Student: The machine-learned potential has unbiased barrier errors. They cancel, so the average rate must be right.

Lecturer: Test that on one surface site with one reaction, amine elimination on hafnia:

Hf–N(CH₃)₂ + HO–Hf → Hf–O–Hf + HN(CH₃)₂

Let E be the true barrier and E + δ the predicted one. Each potential in the ensemble draws its own δ from a Gaussian of mean zero and standard deviation s. With β = 1/(kT), where k is Boltzmann's constant, take for every δ

r(δ) = A exp[−β(E + δ)].

The true rate is r₀ = r(0). A, E and s do not depend on temperature.

Student: Half the potentials then give too low a rate and half too high. That sounds balanced.

Lecturer: The median is balanced, but the mean is not. Errors of −s and +s multiply the rate by exp(βs) and exp(−βs), and these two factors average to cosh(βs), which exceeds 1.

Student: That is two potentials. What about the whole Gaussian?

Lecturer: Multiply its weight by exp(−βδ) and complete the square in the exponent:

−βδ − δ²/(2s²) = −(δ + βs²)²/(2s²) + β²s²/2.

The first term on the right is a Gaussian of unchanged width, so it integrates to the same norm. What remains is

⟨r⟩/r₀ = exp(β²s²/2) = exp[s²/(2k²T²)].

Student: Give me numbers.

Lecturer: At T = 550 K, kT = 0.0474 eV. With s = 0.1 eV, βs = 2.11, and the mean rate is too large by a factor of 9.26.

Student: A constant factor could be absorbed into A. The activation energy would survive.

Lecturer: The factor depends on temperature. Define the apparent activation energy as Eₐ = −d ln⟨r⟩/dβ. Since ln⟨r⟩ = ln A − βE + β²s²/2,

Eₐ = E − βs² = E − s²/(kT).

The lowering is 0.211 eV. For an assumed true barrier of 1.0 eV, the model gives Eₐ = 0.789 eV.

Student: How can errors with zero mean shift an energy?

Lecturer: Eₐ is the mean barrier weighted by rate. The completed square shows that the weighted errors are centred at −βs², not at zero.

Student: Then I could keep just your two potentials, with errors ±s. Their mean is zero and their standard deviation is s.

Lecturer: Compare them with the Gaussian ensemble, at the same T and s:

Two potentials, ±s
Rate factor: cosh(βs) = 4.18
Lowering of Eₐ: s tanh(βs) = 0.0971 eV

Gaussian ensemble
Rate factor: exp(β²s²/2) = 9.26
Lowering of Eₐ: βs² = 0.211 eV

Student: Same standard deviation, different bias. Why?

Lecturer: For small βs both factors begin 1 + β²s²/2, and their difference begins at (βs)⁴/12. Here βs exceeds 1, so the centre of the weighted Gaussian lies below −s, where the pair has no potential at all. The pair can't lower Eₐ by more than s. The exponential formula therefore needs the Gaussian shape as well as the zero mean and the value of s.

The pair's limit, a lowering of Eₐ by at most s, shows when the lowering is divided by s and plotted against βs for both ensembles. The curves start together, but the pair's levels off below 1 while the Gaussian's keeps rising in proportion to βs. At the marked value from our example, βs = 2.11, they are already far apart.

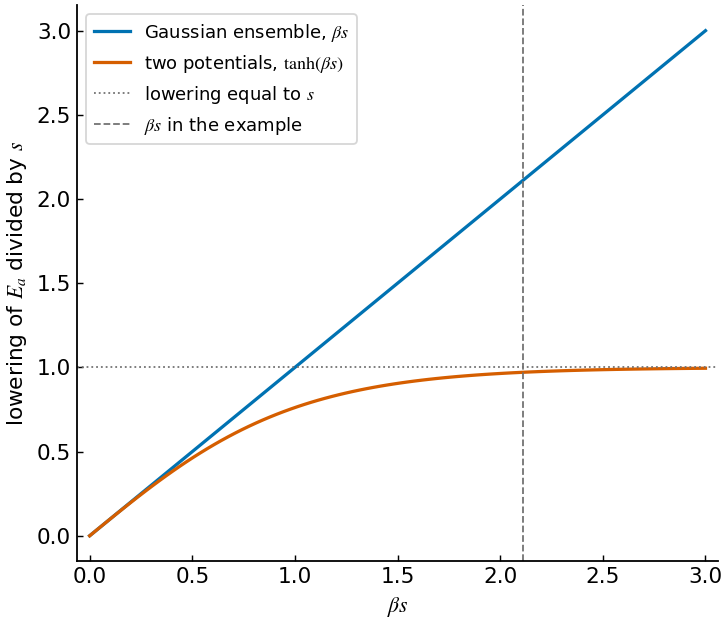

